\textbf{Student.} You claim that a core in a uniform cladding guides light however narrow it is and however small its index step. What are you assuming?

\textbf{Lecturer.} There are three premises. First, the medium is linear, isotropic, nonmagnetic and lossless, with a real index $n(\mathbf r)$ that depends on the transverse position $\mathbf r=(x,y)$ and not on $z$. Fields vary as $e^{i\beta z-i\omega t}$, and $k_0=2\pi/\lambda$ with $\lambda$ the vacuum wavelength. Maxwell's equations give $\nabla^2\mathbf E+k_0^2n^2\mathbf E=-\nabla(\mathbf E\cdot\nabla\ln n^2)$, and we work in the scalar limit, which is defined by dropping the right-hand side. A transverse field component $\psi(\mathbf r)$ then obeys
\begin{equation}
\left(\nabla_t^2+k_0^2n^2\right)\psi=\beta^2\psi ,
\label{eq:scalar}
\end{equation}
where $\nabla_t^2=\partial_x^2+\partial_y^2$, and $\psi$ and its gradient are continuous.

Second, a cladding of constant index $n_2$ fills the whole plane outside the core. Third, $n^2-n_2^2$ is bounded, piecewise continuous and nowhere negative. It is positive on a region of nonzero area, the core, and it vanishes outside some disc. The radius $a$ of the smallest such disc is the core size.

\textbf{Student.} So the claim concerns the scalar equation in an unbounded cladding. What counts as a guided mode, and what measures the strength of the core?

\textbf{Lecturer.} A guided mode is a square-integrable solution whose effective index $n_{\mathrm{eff}}=\beta/k_0$ exceeds $n_2$. Define a decay constant $\kappa>0$, a strength $S$ and a profile $w$ by
\begin{equation}
\kappa^2=k_0^2\left(n_{\mathrm{eff}}^2-n_2^2\right),\qquad
S=k_0^2\int\left(n^2-n_2^2\right)dA,\qquad
w=\frac{k_0^2\left(n^2-n_2^2\right)}{S}.
\label{eq:defs}
\end{equation}
The strength is a positive pure number, and $w\ge0$ has unit integral. Subtracting $k_0^2n_2^2\psi$ from both sides of \eqref{eq:scalar} gives
\begin{equation}
\left(-\nabla_t^2+\kappa^2\right)\psi=S\,w\,\psi .
\label{eq:mode}
\end{equation}
The coefficients are real, so we take $\psi$ real. We shall prove that a guided mode exists for every $S>0$, and that $\ln(\kappa^2a^2)=-4\pi/S+O(1)$ as $S\to0$ at fixed core shape.

\textbf{Student.} If $S$ is small, why not start from the mode at $S=0$ and expand in powers of $S$?

\textbf{Lecturer.} There is no such mode. At $S=0$ the Fourier transform of \eqref{eq:mode} reads $(q^2+\kappa^2)\hat\psi(\mathbf q)=0$, which forces $\psi=0$. The same observation shows that the operator on the left has a unique inverse on square-integrable functions, and we use that inverse. Its kernel is
\begin{equation}
G(r)=\frac{K_0(\kappa r)}{2\pi}=\int\frac{d^2q}{(2\pi)^2}\,\frac{e^{i\mathbf q\cdot\mathbf r}}{q^2+\kappa^2},
\label{eq:green}
\end{equation}
where $K_m$ is the modified Bessel function of the second kind. Indeed, $K_0(\kappa r)$ solves the homogeneous equation for $r>0$ and decays at infinity. The outward flux of $-\nabla_tG$ through a circle of radius $r$ is $\kappa rK_1(\kappa r)$, which tends to $1$ as $r\to0$, so the factor $1/2\pi$ gives a unit point source. Writing $s=|\mathbf r-\mathbf r'|$, we turn \eqref{eq:mode} into
\begin{equation}
\psi(\mathbf r)=\frac{S}{2\pi}\int K_0(\kappa s)\,\psi(\mathbf r')\,w(\mathbf r')\,dA' .
\label{eq:integral}
\end{equation}

\textbf{Student.} The unknown field is still on both sides, and now $\kappa$ is buried in a Bessel function. What have you gained?

\textbf{Lecturer.} The integral runs over the core, so the field in the core determines the field everywhere. For real functions on the core, define an inner product and an operator:
\begin{equation}
\langle f,h\rangle=\int f\,h\,w\,dA,\qquad
(Mf)(\mathbf r)=\int K_0(\kappa s)\,f(\mathbf r')\,w(\mathbf r')\,dA' .
\label{eq:operator}
\end{equation}
The norm is $\|f\|=\langle f,f\rangle^{1/2}$, and the constant function $1$ has norm $1$. Equation \eqref{eq:integral} says that $M$ has the eigenvalue $2\pi/S$.

Conversely, put an eigenfunction with that eigenvalue into the right-hand side of \eqref{eq:integral}. The result is a function on the whole plane that agrees with the eigenfunction in the core and solves \eqref{eq:mode}. Since $K_0(x)$ falls as $x^{-1/2}e^{-x}$ at large $x$, this function is square-integrable, with decay length $1/\kappa$. Guided modes therefore correspond to the values of $\kappa$ at which $2\pi/S$ is an eigenvalue of $M$.

\textbf{Student.} The kernel is infinite at $s=0$. How do you know that $M$ has eigenvalues at all?

\textbf{Lecturer.} The singularity is logarithmic, and the square of a logarithm is integrable in the plane. With $w$ bounded and the core finite, the symmetric kernel is square-integrable with the weight $w(\mathbf r)w(\mathbf r')$. By the Hilbert--Schmidt theorem, $M$ is compact and has a complete set of eigenfunctions with real eigenvalues. Let $F(\mathbf q)$ be the Fourier transform of $wf$. Then \eqref{eq:green} gives
\begin{equation}
\langle f,Mf\rangle=2\pi\int\frac{d^2q}{(2\pi)^2}\,\frac{|F(\mathbf q)|^2}{q^2+\kappa^2}>0
\label{eq:form}
\end{equation}
for every nonzero $f$. The eigenvalues are thus positive, and the Rayleigh principle gives the largest as
\begin{equation}
\mu(\kappa)=\max_{\|f\|=1}\langle f,Mf\rangle .
\label{eq:rayleigh}
\end{equation}

\textbf{Student.} An eigenvalue is not enough. You need it to equal $2\pi/S$.

\textbf{Lecturer.} Then follow it as $\kappa$ varies. For $\kappa_1<\kappa_2$,
\begin{equation}
\frac{1}{q^2+\kappa_2^2}<\frac{1}{q^2+\kappa_1^2}\le\frac{\kappa_2^2}{\kappa_1^2}\,\frac{1}{q^2+\kappa_2^2}.
\end{equation}
Insert the first inequality in \eqref{eq:form} with the maximising function for $\kappa_2$, and the second with the maximising function for $\kappa_1$. This yields
\begin{equation}
\mu(\kappa_2)<\mu(\kappa_1)\le\frac{\kappa_2^2}{\kappa_1^2}\,\mu(\kappa_2),
\label{eq:monotone}
\end{equation}
so $\mu$ is strictly decreasing and continuous. Next replace $q^2+\kappa^2$ by $\kappa^2$ in \eqref{eq:form} and use Parseval's theorem. For $\|f\|=1$ we have $\int w^2f^2\,dA\le w_{\max}$, where $w_{\max}$ is the upper bound of $w$. Hence $\mu\le2\pi w_{\max}/\kappa^2$, and $\mu$ tends to zero at large $\kappa$.

\textbf{Student.} But a weak core needs a large eigenvalue. If $\mu$ levels off as $\kappa\to0$, there is a smallest $S$ that guides, and that is a cutoff.

\textbf{Lecturer.} So the question is whether $\mu$ is bounded, and the logarithm in $K_0$ decides it. With $\gamma_E$ denoting Euler's constant, define $\rho$ by
\begin{equation}
K_0(x)=\ln\frac2x-\gamma_E+\rho(x).
\label{eq:rho}
\end{equation}
The series of $K_0$ gives, at small $x$,
\begin{equation}
\rho(x)=\frac{x^2}{4}\left(\ln\frac2x+1-\gamma_E\right)+O\!\left(x^4\ln x\right),
\label{eq:rhosmall}
\end{equation}
so $\rho$ vanishes at the origin. Its derivative is $\rho'=[1-xK_1(x)]/x$. The product $xK_1$ starts from $1$ and decreases, because $(xK_1)'=-xK_0<0$. Therefore $\rho$ is positive and increasing for all $x>0$.

Now define the geometric mean distance $g$ between two points of the core, and a variable $L$ that stands for $\kappa$:
\begin{equation}
\ln\frac ga=\iint\ln\frac sa\;w(\mathbf r)\,w(\mathbf r')\,dA\,dA',\qquad
L=\ln\frac{2}{\kappa g}-\gamma_E .
\label{eq:gL}
\end{equation}
Equation \eqref{eq:rho} becomes $K_0(\kappa s)=L-\ln(s/g)+\rho(\kappa s)$. The operator splits accordingly:
\begin{equation}
M=LP+B+R .
\label{eq:split}
\end{equation}
Here $Pf=\langle1,f\rangle$ projects onto the constants, $B$ has the kernel $-\ln(s/g)$, and $R$ has the positive kernel $\rho(\kappa s)$. The definition of $g$ makes $\langle1,B1\rangle=0$. Taking $f=1$ as a trial function in \eqref{eq:rayleigh}, we find
\begin{equation}
\mu\ge L+\langle1,R1\rangle>L .
\label{eq:lower}
\end{equation}
As $\kappa\to0$, $L$ grows without bound, and so does $\mu$.

\textbf{Student.} Then $\mu$ falls continuously from infinity to zero and passes each positive value once.

\textbf{Lecturer.} Yes, and so for every $S>0$ the equation
\begin{equation}
\mu(\kappa)=\frac{2\pi}{S}\equiv L_0
\label{eq:dispersion}
\end{equation}
has one root $\kappa>0$. That proves guiding without cutoff. The root is the fundamental mode, meaning the one of largest effective index. For if another mode has the decay constant $\kappa'$, then $2\pi/S$ is an eigenvalue of $M$ at $\kappa'$. It follows that $\mu(\kappa')\ge2\pi/S$, and \eqref{eq:monotone} gives $\kappa'\le\kappa$.

\textbf{Student.} I accept existence. But a constant trial function gives a bound on one side. The true field varies across the core, and it could be bound far more tightly than your estimate suggests.

\textbf{Lecturer.} We therefore need an upper bound on $\mu$ that allows for any variation. Introduce two numbers, $\sigma$ and $b$, through
\begin{equation}
\sigma^2=\|B1\|^2,\qquad
b^2=\iint\ln^2\frac sg\;w(\mathbf r)\,w(\mathbf r')\,dA\,dA' .
\label{eq:sigmab}
\end{equation}
The Cauchy--Schwarz inequality gives $|\langle h,Bh\rangle|\le b\|h\|^2$ for any $h$. Two points of the core are at most $2a$ apart and $\rho$ is increasing, so the same inequality gives $\langle f,Rf\rangle\le\rho(2\kappa a)$ for $\|f\|=1$.

Write any such $f$ as $f_0+h$, with the constant $f_0=\langle1,f\rangle$. Then $\langle1,h\rangle=0$ and $f_0^2+\|h\|^2=1$. From \eqref{eq:split},
\begin{equation}
\begin{aligned}
\langle f,Mf\rangle&=Lf_0^2+2f_0\langle B1,h\rangle+\langle h,Bh\rangle+\langle f,Rf\rangle\\
&\le Lf_0^2+2\sigma|f_0|\,\|h\|+b\|h\|^2+\rho(2\kappa a).
\end{aligned}
\label{eq:expand}
\end{equation}
For $L>b$, expanding a square shows that the cross term obeys
\begin{equation}
2\sigma|f_0|\,\|h\|\le\frac{\sigma^2f_0^2}{L-b}+(L-b)\|h\|^2 .
\end{equation}
On inserting this in \eqref{eq:expand}, the terms $b\|h\|^2$ cancel, and $Lf_0^2+L\|h\|^2$ adds up to $L$. We use $f_0^2\le1$, maximise over $f$, and express $2\kappa a$ through $L$ by \eqref{eq:gL}. Together with \eqref{eq:lower}, the outcome for $L>b$ is
\begin{equation}
L<\mu\le L+\eta(L),\qquad
\eta(L)=\frac{\sigma^2}{L-b}+\rho\!\left(\frac{4a}{g}\,e^{-\gamma_E-L}\right).
\label{eq:bracket}
\end{equation}
Both terms of $\eta$ decrease with $L$ and tend to zero as $L\to\infty$.

\textbf{Student.} That looks circular. Your error is small when $L$ is large, but $L$ contains the $\kappa$ you are trying to find.

\textbf{Lecturer.} We can remove the unknown. Impose two conditions on the known number $L_0=2\pi/S$:
\begin{equation}
L_0-1>b,\qquad \eta(L_0-1)\le1 .
\label{eq:conditions}
\end{equation}
At the trial value $L=L_0-1$, the upper bound in \eqref{eq:bracket} then gives $\mu\le L_0$. Since $\mu$ decreases with $\kappa$, it increases with $L$, and the root of \eqref{eq:dispersion} must lie at $L\ge L_0-1$. At that root $\mu=L_0$, and because $\eta$ decreases,
\begin{equation}
0<L_0-L\le\eta(L)\le\eta(L_0-1).
\label{eq:Lbound}
\end{equation}
The definition of $L$ can be rearranged as $\ln(\kappa^2a^2)=2\ln(2a/g)-2\gamma_E-2L$. Put $\delta=2(L_0-L)$, so that $-2L=-4\pi/S+\delta$. Then
\begin{equation}
\ln\left(\kappa^2a^2\right)=-\frac{4\pi}{S}+C+\delta,\qquad
C=2\ln\frac{2a}{g}-2\gamma_E,
\label{eq:full}
\end{equation}
with
\begin{equation}
0<\delta\le2\eta(L_0-1).
\label{eq:delta}
\end{equation}
The positivity of $\delta$ follows from \eqref{eq:lower} and holds for every $S$. The upper limit holds under the conditions \eqref{eq:conditions}.

\textbf{Student.} You still have $g$, $\sigma$ and $b$ in there. If I make $S$ small by shrinking the core, might they spoil the limit?

\textbf{Lecturer.} Fixed shape means that $a^2w$ is a fixed function of $\mathbf r/a$. Measuring all lengths in units of $a$ in \eqref{eq:gL} and \eqref{eq:sigmab} then shows that $g/a$, $\sigma$ and $b$ are independent of the size, the contrast and the wavelength. The same is true of $C$ and of the function $\eta$. You may send $S$ to zero by reducing the size, by reducing the contrast or by increasing the wavelength, and \eqref{eq:conditions} holds once $S$ is small enough.

By \eqref{eq:rhosmall}, the second term of $\eta(L_0-1)$ is of order $L_0e^{-2L_0}$, while the first is $\sigma^2/L_0+O(L_0^{-2})$. Therefore
\begin{equation}
2\eta(L_0-1)=\frac{\sigma^2S}{\pi}+O\!\left(S^2\right),
\label{eq:order}
\end{equation}
and $\delta$ vanishes with $S$. Restoring the definitions \eqref{eq:defs}, we have the result
\begin{equation}
\boxed{\;\ln\!\left[a^2k_0^2\left(n_{\mathrm{eff}}^2-n_2^2\right)\right]
=-\frac{4\pi}{k_0^2\displaystyle\int\left(n^2-n_2^2\right)dA}+O(1)\;}
\label{eq:result}
\end{equation}
as $S\to0$ at fixed shape, under our three premises. The $O(1)$ term tends to the constant $C$.

\textbf{Student.} The choice of $a$ bothers me. I could have called the diameter the core size, and the effective index cannot depend on that.

\textbf{Lecturer.} Doubling $a$ in \eqref{eq:full} adds $2\ln2$ to the left-hand side and the same amount to $C$. The size cancels when we exponentiate:
\begin{equation}
n_{\mathrm{eff}}^2-n_2^2=\frac{4e^{-2\gamma_E}}{k_0^2g^2}\,e^{-4\pi/S}\,e^{\delta},\qquad
\frac1\kappa=\frac g2\,e^{\gamma_E}\,e^{2\pi/S}\,e^{-\delta/2}.
\label{eq:exponential}
\end{equation}
The integrated index excess sets the exponent, and the geometry sets the prefactor through $g$. Because $\delta>0$, putting $\delta=0$ underestimates the effective index and overestimates the decay length.

This also settles your proposal of a power series. At fixed $a$, the quantity $\kappa^2$ vanishes faster than any power of $S$, because $S^{-m}e^{-4\pi/S}\to0$ for every $m$. Each coefficient of its expansion in powers of $S$ is zero, although the mode exists for every $S>0$.

\textbf{Student.} I would like to check the $4\pi$ and the constant by a route that does not use your operator. Take a round core of uniform index $n_1$ and radius $a$. What do you predict?

\textbf{Lecturer.} There $w=1/(\pi a^2)$ in the core, and
\begin{equation}
S=\pi V^2,\qquad V=k_0a\sqrt{n_1^2-n_2^2}.
\end{equation}
Let $r_>$ and $r_<$ be the larger and the smaller of the two radii, and let $\theta$ be the angle between $\mathbf r$ and $\mathbf r'$. The series of the logarithm gives
\begin{equation}
\ln\frac sa=\ln\frac{r_>}{a}-\sum_{m=1}^\infty\frac1m\left(\frac{r_<}{r_>}\right)^m\cos m\theta .
\label{eq:logseries}
\end{equation}
The cosines average to zero. With $\xi=r/a$, the average over $\mathbf r'$ is
\begin{equation}
\int\ln\frac sa\;w\,dA'=\xi^2\ln\xi+\int_\xi^12\xi'\ln\xi'\,d\xi'=\frac{\xi^2-1}{2}.
\end{equation}
Under the weight $w$, the variable $\xi^2$ is uniformly distributed between $0$ and $1$. A second average therefore gives $\ln(g/a)=-1/4$. It follows that $B1=1/4-\xi^2/2$, whose mean square is $\sigma^2=1/48$.

For $b$, square \eqref{eq:logseries} and use the orthogonality of the cosines. The variable $p=r_>^2/a^2$ has the density $2p$ between $0$ and $1$, and $r_<^2/r_>^2$ is uniformly distributed on the same interval, so its $m$th power has the mean $1/(m+1)$. Subtracting the squared mean of $\ln(s/a)$, we get
\begin{equation}
b^2=\int_0^1\frac{\ln^2p}{4}\,2p\,dp+\sum_{m=1}^\infty\frac{1}{2m^2(m+1)}-\frac1{16}
=\frac{\pi^2}{12}-\frac7{16},
\end{equation}
since the integral is $1/8$ and the sum is $\pi^2/12-1/2$. The prediction \eqref{eq:full} is thus
\begin{equation}
\ln\left(\kappa^2a^2\right)=-\frac4{V^2}+2\ln2-2\gamma_E+\frac12+\delta ,
\label{eq:round}
\end{equation}
and by \eqref{eq:order} the upper limit on $\delta$ is $V^2/48+O(V^4)$.

\textbf{Student.} I can solve that core by separating variables. The kernel of $M$ is positive, so a function that maximises \eqref{eq:rayleigh} does not change sign: otherwise its absolute value would do better. The fundamental mode is therefore the solution without angular dependence. It is proportional to the Bessel function $J_0(ur/a)$ inside and to $K_0(Wr/a)$ outside, where $W=\kappa a$ and $u^2=V^2-W^2$. Continuity of the field and its slope at $r=a$ requires
\begin{equation}
\frac{K_0(W)}{W K_1(W)}=\frac{J_0(u)}{u\,J_1(u)} .
\label{eq:matching}
\end{equation}
Both $u$ and $W$ are smaller than $V$, so for small $V$ I can expand both sides:
\begin{equation}
\ln\frac2W-\gamma_E+O\!\left(W^2\ln^2W\right)=\frac2{u^2}-\frac14-\frac{u^2}{96}+O\!\left(u^4\right).
\end{equation}
The right-hand side grows at least as fast as $2/V^2$ up to a constant, so $W$ is exponentially small. Replacing $u$ by $V$ and dropping the remainder on the left then makes an error smaller than any power of $V$. Multiplying by $-2$ and rearranging, I find
\begin{equation}
\ln W^2=-\frac4{V^2}+2\ln2-2\gamma_E+\frac12+\frac{V^2}{48}+O\!\left(V^4\right).
\end{equation}
That reproduces your exponent and your constant, and $\delta$ reaches your upper limit at leading order. How far does such a mode spread for a narrow polymer core?

\textbf{Lecturer.} Take a model polymer channel with a round core at $\lambda=850$~nm, with a contrast $(n_1-n_2)/n_2$ of 1 percent. Assume a cladding index $n_2=1.5$, so that $n_1=1.515$, and assume a core radius of 400~nm, which we then narrow to 300~nm. The numbers that follow belong to this scalar model with its assumed parameters.

For the round core $C=0.732$ and $b=0.620$, and the conditions \eqref{eq:conditions} are met at both radii. In the table, ``formula'' means \eqref{eq:round} with $\delta=0$, and ``matching'' means the numerical root of \eqref{eq:matching}. The value of $\delta$ is the difference between the two logarithms.

\begin{center}
\begin{tabular}{lcc}
\hline
Core radius $a$ (nm) & 400 & 300\\
\hline
$V$ & 0.629 & 0.472\\
$S$ & 1.24 & 0.699\\
$-4\pi/S$ & $-10.117$ & $-17.985$\\
$\ln(\kappa^2a^2)$, formula & $-9.385$ & $-17.253$\\
$\ln(\kappa^2a^2)$, matching & $-9.376$ & $-17.249$\\
$\delta$ & 0.0087 & 0.0047\\
Upper limit $2\eta(L_0-1)$ & 0.0172 & 0.0057\\
$1/\kappa$ ($\mu$m), formula & 43.65 & 1674\\
$1/\kappa$ ($\mu$m), matching & 43.46 & 1670\\
$n_{\mathrm{eff}}-n_2$, matching & 3.23 × 10⁻⁶ & 2.19 × 10⁻⁹\\
\hline
\end{tabular}
\end{center}

\textbf{Student.} In both columns $\delta$ lies within the limits \eqref{eq:delta}, and the formula overestimates the decay length by less than one percent. Could I have left out $C$ as well, since it is of order one?

\textbf{Lecturer.} That would multiply the formula's decay length by $e^{C/2}=1.44$, a factor that persists as $S\to0$. Equation \eqref{eq:result} fixes the exponent, and the prefactor needs $g$. The exponent dominates the change between the two columns: narrowing the radius from 400~nm to 300~nm divides $S$ by 1.78 and multiplies the decay length by 38.4. The narrower core still guides, but its effective index exceeds the cladding index by just 2.19 × 10⁻⁹, and its field extends into the cladding with a decay length of 1.67~mm.

The decay length $1/\kappa$ is plotted on a logarithmic scale against the radius of the round core, at fixed $\lambda=850$~nm, $n_2=1.5$ and a contrast of 1 percent, with the two radii of the table marked. It rises ever more steeply as the core narrows, yet it is finite at every radius. The formula is barely distinguishable from the matching root, whereas leaving out $C$ lifts the formula's curve by the same factor of 1.44 throughout.

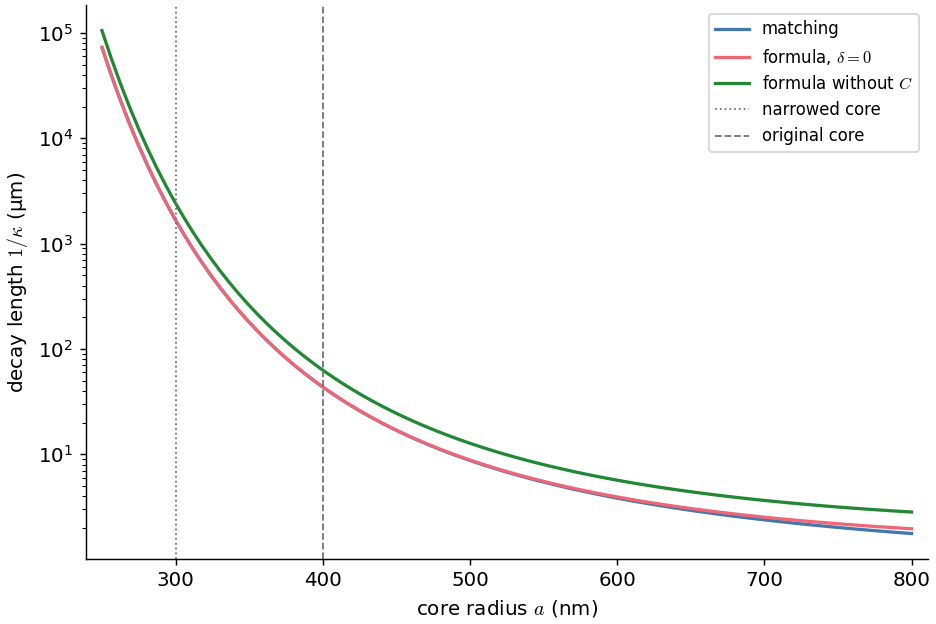

